# Where does the 19/30 in the Lamb shift come from, and why does the photon cutoff drop out?

## Question

Second-order perturbation theory for a nonrelativistic electron gives me a shift of the hydrogenic $nS$ level that grows as the logarithm of a photon cutoff. The relativistic vertex correction has no such cutoff, but it contains the logarithm of a fictitious photon mass. The two are supposed to combine into

$$\Delta E(nS)=\frac{4\alpha(Z\alpha)^4m}{3\pi n^3}\left[\ln\frac{1}{(Z\alpha)^2}-\ln k_0(n,0)+\frac{19}{30}\right].$$

If I simply set the photon mass equal to the cutoff, I get the wrong constant. How is the matching done, and where does each part of $19/30$ come from? I would also like to see how the Bethe logarithm $\ln k_0$ is computed, and what the formula gives for the $2S$ level of deuterium.

## Answer

The method is to calculate one quantity twice: the level shift caused by a *massive* photon, once in relativistic QED and once in the nonrelativistic theory with a cutoff. The difference is what the nonrelativistic theory lacks. It is independent of the photon mass, so it can be added to the nonrelativistic result for the real, massless photon.

### 1. Premises and conventions

I use $\hbar=c=1$, $e^2=4\pi\alpha$ and the metric $(+,-,-,-)$. The mass $m$ and the coupling $\alpha$ are the physical ones, and $\mathcal E=m(Z\alpha)^2/2$ is the Rydberg energy for the nuclear charge $Ze$. The shift is measured from the Dirac level. It is the real part of the energy, so integrals across a vanishing denominator are principal values.

**Premise 1: the atom.** The nucleus is a fixed point charge $Ze$ without spin. The unperturbed states are the eigenstates of

$$H=\frac{\mathbf p^2}{2m}+V,\qquad V=-\frac{Z\alpha}{r}.$$

Brackets $\langle\dots\rangle$ denote the expectation value in the $nS$ state $|n\rangle$, which has energy $E_n=-\mathcal E/n^2$ and density $|\psi_n(0)|^2=(mZ\alpha)^3/(\pi n^3)$ at the nucleus.

**Premise 2: the order.** We keep one loop, meaning one virtual photon or one electron–positron loop, and work at leading order in $Z\alpha$.

**Premise 3: separated scales.** The cutoff $K$ on the photon momentum and the auxiliary photon mass $\lambda$ satisfy

$$m(Z\alpha)^2\ll\lambda\ll K\ll mZ\alpha\ll m .$$

This window opens as $Z\alpha\to0$, and we drop terms that vanish with the ratios of these scales. The mass $\lambda$ is given to the photon that is emitted and reabsorbed, while $V$ remains a Coulomb potential.

**Premise 4: locality.** Photons with momentum above $K$ and virtual pairs act through local operators added to $H$. We keep these to first order in $V$ and through order $1/m^2$. Their coefficients depend neither on the atomic state nor, for $\lambda\ll K$, on $\lambda$.

### 2. The sum rule and the common energy unit

Since $[H,p_i]=i\,\partial_iV$, the double commutator summed over $i$ is $[p_i,[H,p_i]]=\nabla^2V$. Written out, it is also $2p_iHp_i-\mathbf p^2H-H\mathbf p^2$. Take the expectation value and insert a complete set of states $|j\rangle$, including the continuum. With $\Omega_j=E_j-E_n$ and $\mathbf p_{jn}=\langle j|\mathbf p|n\rangle$,

$$\langle p_i(H-E_n)p_i\rangle=\sum_j|\mathbf p_{jn}|^2\,\Omega_j=\tfrac12\langle\nabla^2V\rangle. \tag{1}$$

For the Coulomb potential $\nabla^2V=4\pi Z\alpha\,\delta^3(\mathbf r)$, so $\langle\nabla^2V\rangle=4m^3(Z\alpha)^4/n^3$. Each contribution below will be a multiple of

$$U_n\equiv\frac{\alpha}{3\pi m^2}\langle\nabla^2V\rangle=\frac{4\alpha(Z\alpha)^4m}{3\pi n^3}, \tag{2}$$

which is the prefactor in your formula.

### 3. Photons below the cutoff

Let the photon have momentum $\mathbf k$ and energy $\omega=\sqrt{k^2+\lambda^2}$. The electron current is conserved, so the part of the massive propagator proportional to $k_\mu k_\nu$ drops out and the polarization sum is $-g_{\mu\nu}$. The three space components couple to the velocity $\mathbf p/m$. The time component couples to the charge and enters with the opposite sign. With $G=(H-E_n+\omega)^{-1}$, second-order perturbation theory gives

$$\delta E=-e^2\int_{k<K}\frac{d^3k}{(2\pi)^3\,2\omega}\left[\frac{\langle p_iGp_i\rangle}{m^2}-\langle e^{i\mathbf k\cdot\mathbf r}Ge^{-i\mathbf k\cdot\mathbf r}\rangle\right].$$

In the first term I have replaced $e^{\pm i\mathbf k\cdot\mathbf r}$ by 1. This is the dipole approximation, and it follows from $K\ll mZ\alpha$ because the atom has a size of order $1/(mZ\alpha)$. At the same order the $\mathbf A^2$ term and the coupling of the spin to the magnetic field add state-independent constants, which belong to the rest energy.

The second term has to be expanded to reach order $1/m^2$. The exponentials translate the momentum:

$$e^{i\mathbf k\cdot\mathbf r}He^{-i\mathbf k\cdot\mathbf r}=H-\frac{\mathbf k\cdot\mathbf p}{m}+\frac{k^2}{2m}.$$

Expand the resolvent in the last two terms and use $G|n\rangle=|n\rangle/\omega$. The terms without $\mathbf p$ are again constants. The term linear in $\mathbf p$ vanishes because $\langle\mathbf p\rangle=0$. The quadratic term is $\langle(\mathbf k\cdot\mathbf p)\,G\,(\mathbf k\cdot\mathbf p)\rangle/(m^2\omega^2)$. The square bracket therefore becomes

$$\frac{1}{m^2}\left(\delta_{il}-\frac{k_ik_l}{\omega^2}\right)\langle p_iGp_l\rangle .$$

For $\lambda=0$ the tensor is the projector on the two transverse polarizations. The angular average replaces $k_ik_l$ by $k^2\delta_{il}/3$, and so

$$\delta E=-\frac{\alpha}{\pi m^2}\int_0^K dk\,\frac{k^2}{\omega}\left(1-\frac{k^2}{3\omega^2}\right)\langle p_iGp_i\rangle .$$

For a free electron $\mathbf p$ commutes with the Hamiltonian and $G$ reduces to $1/\omega$. The shift is then proportional to $\mathbf p^2$, which is a change of the mass in the kinetic energy. Since $m$ is already the physical mass, we must subtract this term. Using

$$G-\frac1\omega=-\frac1\omega\,\frac{H-E_n}{H-E_n+\omega},$$

we obtain the renormalized low-energy shift for either value of the photon mass:

$$\Delta E_{\rm low}(\lambda)=\frac{\alpha}{\pi m^2}\int_0^K dk\,\frac{k^2}{\omega^2}\left(1-\frac{k^2}{3\omega^2}\right)\sum_j\frac{|\mathbf p_{jn}|^2\,\Omega_j}{\Omega_j+\omega}. \tag{3}$$

#### The massless photon

For $\lambda=0$ we have $\omega=k$, and the angular factor is $2/3$. The integral is

$$\int_0^K\frac{dk}{\Omega_j+k}=\ln\left|\frac{K+\Omega_j}{\Omega_j}\right|\;\to\;\ln\frac{K}{|\Omega_j|},$$

where the limit uses Premise 3. Define weights $W_j$, which add up to 1 by Eq. (1), and with them the Bethe logarithm:

$$W_j=\frac{2|\mathbf p_{jn}|^2\,\Omega_j}{\langle\nabla^2V\rangle},\qquad \ln k_0(n,0)=\sum_jW_j\ln\frac{|\Omega_j|}{\mathcal E}. \tag{4}$$

Equation (3) becomes

$$\Delta E_{\rm low}(0)=U_n\left[\ln\frac{K}{\mathcal E}-\ln k_0(n,0)\right]. \tag{5}$$

This is the dipole part of the physical shift.

#### The massive photon

For $\lambda\gg m(Z\alpha)^2$, Premise 3 lets us replace $\Omega_j+\omega$ by $\omega$ in Eq. (3). The sum rule (1) then performs the sum over states:

$$\Delta E_{\rm low}(\lambda)=U_n\cdot\frac32\int_0^K dk\,\frac{k^2}{\omega^3}\left(1-\frac{k^2}{3\omega^2}\right).$$

Substitute the photon velocity $v=k/\omega$, for which $k^2dk/\omega^3=v^2dv/(1-v^2)$. The upper limit is $v_K=K/\sqrt{K^2+\lambda^2}$, and the factor multiplying $U_n$ is

$$\int_0^{v_K}\frac{3v^2-v^4}{2(1-v^2)}\,dv=\int_0^{v_K}\left[\frac{1}{1-v^2}-1+\frac{v^2}{2}\right]dv=\operatorname{artanh}v_K-v_K+\frac{v_K^3}{6}.$$

For $K\gg\lambda$ we have $v_K\to1$ and $\operatorname{artanh}v_K=\operatorname{arsinh}(K/\lambda)\to\ln(K/\lambda)+\ln 2$. Hence

$$\Delta E_{\rm low}(\lambda)=U_n\left[\ln\frac{K}{\lambda}+\ln 2-\frac56\right]. \tag{6}$$

The constant $5/6$ has appeared here, as $1-1/6$.

### 4. The same massive photon in relativistic QED

With $\lambda\gg m(Z\alpha)^2$, the energy of the virtual photon dominates the binding energy in the intermediate states, and Eq. (6) is of first order in $V$. Its relativistic counterpart can therefore be read from the amplitude for a free electron to scatter once from $V$.

Let $p$ and $p'$ be the on-shell momenta, and let $q=p'-p$. The potential is static, so $q=(0,\mathbf Q)$ and $q^2=-Q^2$. The amplitude is $V(\mathbf Q)\,\bar u(p')\Gamma^0u(p)$, where $V(\mathbf Q)$ is the Fourier transform of $V$, the spinors are normalized to $u^\dagger u=1$, and

$$\Gamma^\mu=F_1(q^2)\,\gamma^\mu+F_2(q^2)\,\frac{i\sigma^{\mu\nu}q_\nu}{2m}.$$

Momentum transfers in the atom are of order $mZ\alpha\ll m$. To order $1/m^2$ we thus need the slope $F_1'(0)$ and the value $F_2(0)$.

#### The form factors

Writing $\hat a=\gamma^\mu a_\mu$ and leaving the $i0$ in each denominator understood, the Feynman rules give the one-loop vertex

$$\delta\Gamma^\mu=-ie^2\int\frac{d^4k}{(2\pi)^4}\,\frac{\gamma^\nu(\hat p'-\hat k+m)\gamma^\mu(\hat p-\hat k+m)\gamma_\nu}{[(p-k)^2-m^2]\,[(p'-k)^2-m^2]\,[k^2-\lambda^2]}.$$

Combine the three denominators, in the order written, with Feynman parameters $x,y,z$ obeying $x+y+z=1$. The shift $\ell=k-xp-yp'$ turns their product into $(\ell^2-\Delta)^3$, with

$$\Delta=(1-z)^2m^2+z\lambda^2-xy\,q^2 .$$

In the numerator, terms odd in $\ell$ integrate to zero and $\ell^\rho\ell^\sigma$ becomes $g^{\rho\sigma}\ell^2/4$. Contract the index $\nu$, apply the Dirac equation to both spinors, and eliminate $(p+p')^\mu$ with the Gordon identity

$$\bar u(p')\gamma^\mu u(p)=\bar u(p')\,\frac{(p+p')^\mu+i\sigma^{\mu\nu}q_\nu}{2m}\,u(p).$$

A term proportional to $q^\mu$ is odd under $x\leftrightarrow y$ and drops out. With $d\tau=dx\,dy\,dz\,\delta(x+y+z-1)$, what remains is

$$\delta\Gamma^\mu=4ie^2\int d\tau\int\frac{d^4\ell}{(2\pi)^4}\,\frac{\left(A-\tfrac12\ell^2\right)\gamma^\mu+2m^2z(1-z)\,\dfrac{i\sigma^{\mu\nu}q_\nu}{2m}}{(\ell^2-\Delta)^3},$$

$$A=(1-x)(1-y)\,q^2+(1-4z+z^2)\,m^2 .$$

By the Ward identity, the self-energy of the external lines subtracts from $F_1$ its one-loop value at $q^2=0$. This keeps $F_1(0)=1$ and removes the ultraviolet divergence. Let a subscript 0 mean $q^2=0$. After Wick rotation the two momentum integrals are

$$\int\frac{d^4\ell}{(2\pi)^4}\frac{1}{(\ell^2-\Delta)^3}=\frac{-i}{32\pi^2\Delta},$$

$$\int\frac{d^4\ell}{(2\pi)^4}\left[\frac{\ell^2}{(\ell^2-\Delta)^3}-\frac{\ell^2}{(\ell^2-\Delta_0)^3}\right]=\frac{i}{16\pi^2}\ln\frac{\Delta_0}{\Delta}.$$

They give

$$F_1=1+\frac{\alpha}{2\pi}\int d\tau\left[\ln\frac{\Delta_0}{\Delta}+\frac{A}{\Delta}-\frac{A_0}{\Delta_0}\right],\qquad F_2=\frac{\alpha}{2\pi}\int d\tau\,\frac{2m^2z(1-z)}{\Delta}.$$

Now put $z=1-w$, $x=w\xi$ and $y=w(1-\xi)$, so that $d\tau=w\,dw\,d\xi$ on the unit square. The magnetic form factor stays finite as $\lambda/m\to0$:

$$F_2(0)=\frac{\alpha}{2\pi}\int_0^1 2(1-w)\,dw=\frac{\alpha}{2\pi}. \tag{7}$$

The derivative of the integrand of $F_1$ at $q^2=0$ is

$$\frac{xy+(1-x)(1-y)}{\Delta_0}+\frac{xy\,A_0}{\Delta_0^2}.$$

Integration over $\xi$ turns $xy$ into $w^2/6$ and $(1-x)(1-y)$ into $1-w+w^2/6$. Also $A_0=m^2(w^2+2w-2)$. With $\eta=\lambda/m$ and $b=w^2+(1-w)\eta^2$,

$$m^2F_1'(0)=\frac{\alpha}{2\pi}\int_0^1 w\,dw\left[\frac{1-w+w^2/3}{b}+\frac{w^2(w^2+2w-2)}{6b^2}\right].$$

Two terms diverge as $\eta\to0$, namely $w/b$ and $-w^3/(3b^2)$. They are cut off at $w\sim\eta$, where $b$ may be replaced by $w^2+\eta^2$. This gives

$$\int_0^1\frac{w\,dw}{b}\to\ln\frac1\eta,\qquad\int_0^1\frac{w^3\,dw}{b^2}\to\ln\frac1\eta-\frac12 .$$

In the other terms we set $\eta=0$, and they add up to $\int_0^1(w/2-2/3)\,dw=-5/12$. The whole integral is

$$\ln\frac1\eta-\frac13\left(\ln\frac1\eta-\frac12\right)-\frac5{12}=\frac23\ln\frac1\eta-\frac14,$$

and therefore

$$F_1'(0)=\frac{\alpha}{3\pi m^2}\left[\ln\frac m\lambda-\frac38\right]. \tag{8}$$

#### From form factors to energies

A factor $-Q^2$ multiplying $V(\mathbf Q)$ corresponds to $\nabla^2V$ in position space, and a factor $i\mathbf Q$ corresponds to $\nabla V$.

The 1 in $F_1$ is already contained in the Dirac level. The correction $-Q^2F_1'(0)$ is itself of order $1/m^2$, so its spinor factor can be set to 1. It adds the potential $F_1'(0)\nabla^2V$, and Eqs. (2) and (8) give

$$\Delta E_{F_1}=U_n\left[\ln\frac m\lambda-\frac38\right].$$

For the $F_2$ term, the Gordon identity writes the spinor factor as $\bar u'\gamma^0u-(E/m)\,\bar u'u$, where $u'=u(p')$ and $E=\sqrt{m^2+\mathbf p^2}$ is the common energy of the two states. The lower components of $u$ are $\boldsymbol\sigma\cdot\mathbf p/(E+m)$ times the upper ones. To order $1/m^2$ the factor is therefore

$$-\frac{\mathbf p^2}{2m^2}+\frac{(\boldsymbol\sigma\cdot\mathbf p')(\boldsymbol\sigma\cdot\mathbf p)}{2m^2}=-\frac{Q^2}{4m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf Q\times\mathbf p)}{2m^2},$$

where I used $Q^2=2(\mathbf p^2-\mathbf p'\cdot\mathbf p)$. The corresponding potential is

$$F_2(0)\left[\frac{\nabla^2V}{4m^2}+\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{2m^2}\right].$$

For a central potential the second term is proportional to $\boldsymbol\sigma\cdot\mathbf L$, which annihilates an $S$ state. With Eq. (7), the first term gives

$$\Delta E_{F_2}=\frac{\alpha}{8\pi m^2}\langle\nabla^2V\rangle=\frac38\,U_n .$$

The two constants $\mp3/8$ cancel. The relativistic shift of an $S$ level by a massive photon is

$$\Delta E_{\rm QED}(\lambda)=\Delta E_{F_1}+\Delta E_{F_2}=U_n\ln\frac m\lambda. \tag{9}$$

### 5. Matching

The nonrelativistic theory, supplemented by the local operators of Premise 4, has to reproduce Eq. (9). Its photons below $K$ supply Eq. (6). The local operators must supply the difference:

$$\Delta E_{\rm high}=\Delta E_{\rm QED}(\lambda)-\Delta E_{\rm low}(\lambda)=U_n\left[\ln\frac{m}{K}-\ln 2+\frac56\right]. \tag{10}$$

The photon mass has cancelled, in agreement with Premise 4. By that premise Eq. (10) also holds for the massless photon.

This shows why setting $\lambda=K$ gave you the wrong constant. The substitution that turns Eq. (9) into Eq. (10) is $\ln\lambda=\ln K+\ln 2-5/6$. A cutoff removes the soft photons abruptly, whereas a mass suppresses them gradually and changes the polarization sum. Equation (6) is the conversion between the two.

How far off is the identification $\lambda=K$? It amounts to taking $\Delta E_{\rm low}(\lambda)=U_n\ln(K/\lambda)$, so the plot shows what it leaves out in units of $U_n$: the full integral $\operatorname{artanh}v_K-v_K+v_K^3/6$ minus $\ln(K/\lambda)$, which depends only on $K/\lambda$. As the cutoff rises above the photon mass, this remainder passes through zero and settles at $\ln 2-5/6$ = -0.140, so the error persists however widely the two scales are separated.

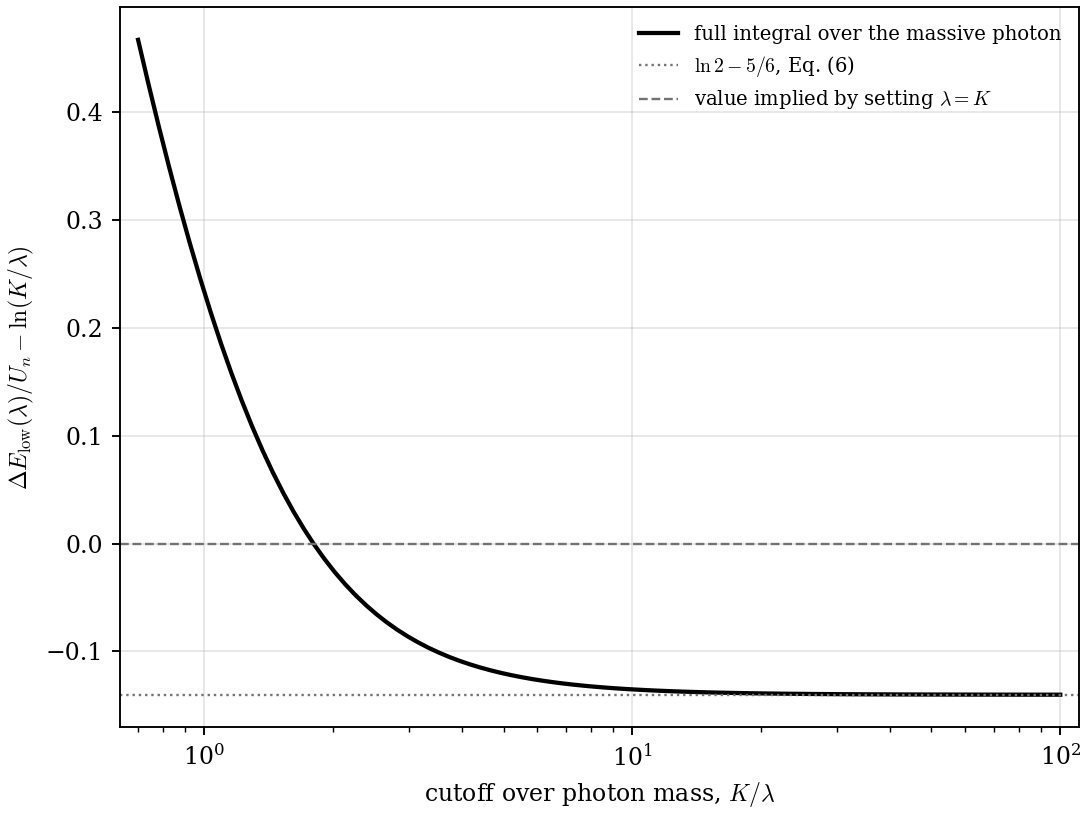

Now add the dipole part (5) to the form-factor part (10). The cutoff cancels between the logarithms:

$$\ln\frac{K}{\mathcal E}+\ln\frac{m}{K}-\ln 2=\ln\frac{m}{2\mathcal E}=\ln\frac{1}{(Z\alpha)^2}.$$

The self-energy shift is thus

$$\Delta E_{\rm SE}=U_n\left[\ln\frac{1}{(Z\alpha)^2}-\ln k_0(n,0)+\frac56\right]. \tag{11}$$

### 6. Vacuum polarization and the result

The remaining one-loop effect is an electron–positron loop inserted in the Coulomb line. It contains no emitted and reabsorbed photon, so it involves neither $K$ nor $\lambda$. Subtracted at $Q=0$, so that $\alpha$ is the physical coupling, it multiplies $V(\mathbf Q)$ by $1+\Pi$, where $\Pi$ is the one-loop (Uehling) polarization function

$$\Pi(Q^2)=\frac{2\alpha}{\pi}\int_0^1dx\,x(1-x)\ln\left[1+x(1-x)\frac{Q^2}{m^2}\right].$$

For $Q\ll m$ we expand the logarithm and use $\int_0^1x^2(1-x)^2dx=1/30$, which gives $\Pi=\alpha Q^2/(15\pi m^2)$. The added potential is $-\alpha\nabla^2V/(15\pi m^2)$, and

$$\Delta E_{\rm VP}=-\tfrac15\,U_n. \tag{12}$$

The sign is negative because $\Pi>0$ strengthens the attraction. Adding Eqs. (11) and (12), with $5/6-1/5=19/30$,

$$\boxed{\Delta E(nS)=\frac{4\alpha(Z\alpha)^4m}{3\pi n^3}\left[\ln\frac{1}{(Z\alpha)^2}-\ln k_0(n,0)+\frac{19}{30}\right]} \tag{13}$$

### 7. The Bethe logarithm for $1S$ and $2S$

Measure lengths in units of $1/(mZ\alpha)$ and energies in units of $m(Z\alpha)^2$. Both $Z$ and $m$ then disappear from $H$, so $\ln k_0$ is a pure number that depends on neither.

Write $\varepsilon=\Omega_j/\mathcal E$, so that $\Omega_j=\varepsilon/2$ in these units. From $\mathbf p=i[H,\mathbf r]$ we have $|\mathbf p_{jn}|^2=\Omega_j^2|\mathbf r_{jn}|^2$, and $\mathbf r$ connects an $S$ state to $P$ states. Sum over the three magnetic sublevels of the level $NP$ and use $\langle\nabla^2V\rangle=4/n^3$. The weight in Eq. (4) becomes

$$W_N=\frac{n^3\varepsilon^3\mathcal R^2}{16},\qquad \mathcal R=\int_0^\infty R_{N1}R_{n0}\,r^3dr,\qquad\varepsilon=\frac1{n^2}-\frac1{N^2}.$$

The bound Coulomb functions with $l=1$ are

$$R_{N1}=C_N\,r\,e^{-r/N}\,{}_1F_1(2-N;4;2r/N),\qquad C_N^2=\frac{4(1-N^{-2})}{9N^3}.$$

Integrating the hypergeometric series term by term gives a binomial series, whose sum is $\int_0^\infty r^3e^{-tr}\,{}_1F_1(a;4;\beta r)\,dr=6\,t^{a-4}(t-\beta)^{-a}$. Therefore

$$J(s)\equiv\int_0^\infty r^2e^{-sr}R_{N1}\,dr=6C_N\frac{(s-1/N)^{N-2}}{(s+1/N)^{N+2}},\qquad\frac{J'}{J}=\frac{2-4s}{s^2-N^{-2}}.$$

Each further power of $r$ in the integrand is produced by $-d/ds$.

- For $R_{10}=2e^{-r}$ we get $\mathcal R=-2J'(1)=4J(1)/\varepsilon$.
- For $R_{20}=(1-r/2)\,e^{-r/2}/\sqrt2$ we need $J'(1/2)=0$ and $J''(1/2)=-4J(1/2)/\varepsilon$. Then $\mathcal R=-J''(1/2)/(2\sqrt2)=J(1/2)\sqrt{2}/\varepsilon$.

In both cases $W_N=\varepsilon\,J(1/n)^2$. For $n=1$ or $n=2$, with $N>n$, this reads

$$W_N=\frac{16\,(1-N^{-2})}{N^3\varepsilon^3}\left(\frac{N-n}{N+n}\right)^{2N}. \tag{14}$$

The $2P$ level has $\varepsilon=0$ relative to $2S$ and contributes nothing.

The continuum function of wave number $\kappa$, normalized to $\delta(\kappa-\kappa')$, has the same form with $1/N$ replaced by $i\kappa$ and with the Coulomb normalization

$$C_\kappa^2=\frac{4\kappa(1+\kappa^2)}{9\,(1-e^{-2\pi/\kappa})}.$$

The same steps apply with $\varepsilon=n^{-2}+\kappa^2$. The power in Eq. (14) turns into an exponential, and the weight per unit $\kappa$ is

$$W(\kappa)=\frac{16\,\kappa(1+\kappa^2)}{\varepsilon^3\,(1-e^{-2\pi/\kappa})}\exp\left[-\frac4\kappa\arctan n\kappa\right]. \tag{15}$$

At large $\kappa$ this falls as $8/(\pi\kappa^2)$, so the integral in

$$\ln k_0(n,0)=\sum_{N>n}W_N\ln\varepsilon+\int_0^\infty W(\kappa)\ln\varepsilon\;d\kappa$$

converges. Numerical evaluation gives the following values.

| Quantity | $1S$ | $2S$ |
|---|---|---|
| Weight of the bound states | 0.06766 | 0.02643 |
| Weight of the continuum | 0.93234 | 0.97357 |
| Bound-state part of $\ln k_0$ | -0.01449 | -0.04647 |
| Continuum part of $\ln k_0$ | 2.99862 | 2.85824 |
| $\ln k_0(n,0)$ | 2.98413 | 2.81177 |

In each column the two weights add up to 1, as the sum rule (1) requires.

### 8. The $2S$ level of deuterium

To bring in the nuclear mass $M$, I relax Premise 1 in one respect. The nucleus is given its kinetic energy, but it is not coupled to the virtual photon, and the local operators keep the coefficients found above.

In the rest frame of the atom, $H$ then contains the reduced mass $m_r=mM/(m+M)$. The velocity of the electron is still $\mathbf p/m$, so the factor $1/m^2$ in Eq. (3) is unchanged. The density at the nucleus, and with it $U_n$, acquires a factor $(m_r/m)^3$. The Rydberg energy $\mathcal E$ in Eqs. (4) and (5) acquires a factor $m_r/m$, while $\ln k_0$ stays the same. Equation (13) becomes

$$\Delta E(nS)=U_n\left(\frac{m_r}{m}\right)^3\left[\ln\frac{m}{m_r(Z\alpha)^2}-\ln k_0(n,0)+\frac{19}{30}\right]. \tag{16}$$

For deuterium take $Z=1$, $n=2$ and a given atomic mass $m+M$ of 2.014102 amu, so that $m_r/m$ = 0.999728. With $c$ and Planck's constant $h$ restored, $U_2/h=\alpha^5mc^2/(6\pi h)$ is 135.644 MHz. Multiplied by $(m_r/m)^3$, it becomes 135.533 MHz.

| Origin | Term in the bracket | Value | Shift in MHz |
|---|---|---|---|
| Matched logarithms | $\ln[m/(m_r\alpha^2)]$ | 9.8408 | 1333.7 |
| Excitation spectrum | $-\ln k_0(2,0)$ | -2.8118 | -381.1 |
| Conversion from photon mass to cutoff | $5/6$ | 0.8333 | 112.9 |
| Constant in the slope of $F_1$ | $-3/8$ | -0.3750 | -50.8 |
| Anomalous magnetic moment | $3/8$ | 0.3750 | 50.8 |
| Vacuum polarization | $-1/5$ | -0.2000 | -27.1 |
| **Total** | | 7.6623 | 1038.5 |

For a fixed nucleus, Eq. (13) gives 1039.3 MHz, so the reduced mass lowers the shift by 0.81 MHz.

At one loop and leading order in $Z\alpha$, for a point nucleus whose motion enters through the reduced mass, the $2S$ level of deuterium is raised by 4.295 × 10⁻⁶ eV, or $\Delta E/h$ = **1038.5 MHz**.